Let donors enter a crystal from a surface held at fixed density. If their diffusivity $D$ is constant, the profile is the familiar complementary error function. In heavily doped germanium, $D$ instead rises with the donor density $C$: a donor moves only while bound to a vacancy, and such pairs become more common as the electron density grows. Follow one layer through both crystals, the one where $C$ equals the intrinsic electron density $n_i=10^{25}\ \mathrm{m^{-3}}$.

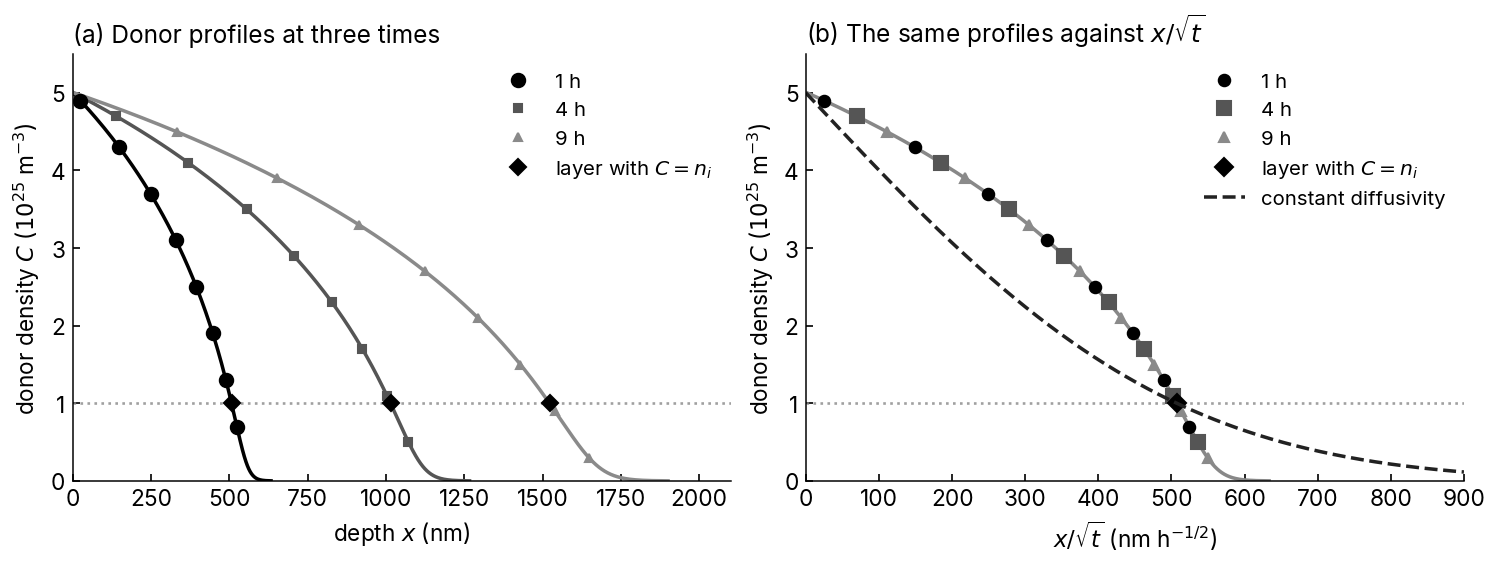

The black diamonds in panel (a) mark this layer in the germanium model. Their depths stand as 1 : 2 : 3, while the times stand as 1 : 4 : 9. This $\sqrt t$ law carries over from constant diffusivity, because $D$ depends on nothing but $C$ and the surface density stays fixed. At depth $x$ the layer therefore moves at $x/(2t)$ in either crystal, and after nine hours it has a third of the speed it had after one.

In panel (b) the constant diffusivity has been chosen so that the dashed curve also passes through the diamond. The layer now has the same history in both crystals, but its surroundings differ. Around the diamond, the germanium profile falls from 1.3 to 0.7 (the two black circles) within about 35 units of the horizontal axis. The dashed curve needs roughly four times that distance.

Diffusivity is flux divided by slope, so compare the fluxes too. The flux through our layer must advance every more dilute layer ahead of it. On the dashed curve those layers lie deeper and so move faster, which demands the larger flux. With a larger flux and a slope four times gentler, the constant diffusivity must be *more* than four times the local value in germanium.

The numbers bear this out. For the dashed curve, $5\,\mathrm{erfc}(z)=1$ gives $z=x/(2\sqrt{Dt})=0.906$. With the diamond's position from panel (b), $D\approx2.2\times10^{-17}\ \mathrm{m^2/s}$. The germanium model has $4.3\times10^{-18}\ \mathrm{m^2/s}$ at this layer, five times less.

How does the layer keep pace? Behind it, transport is easy: at the surface the model's diffusivity is $5.9\times10^{-17}\ \mathrm{m^2/s}$, nearly three times the constant value. Donors arrive there down a gentle slope, then need a steep one to pass through the poorly conducting front. One layer's depth, even followed for hours, thus yields a single effective diffusivity that belongs to neither place. The profile's shape separates them.

The model describes no particular donor. It assumes 1000 K, vacancies at equilibrium and Boltzmann statistics for the electrons; the last is inaccurate for real germanium near the heavily doped surface, so the diffusivity there is a model value.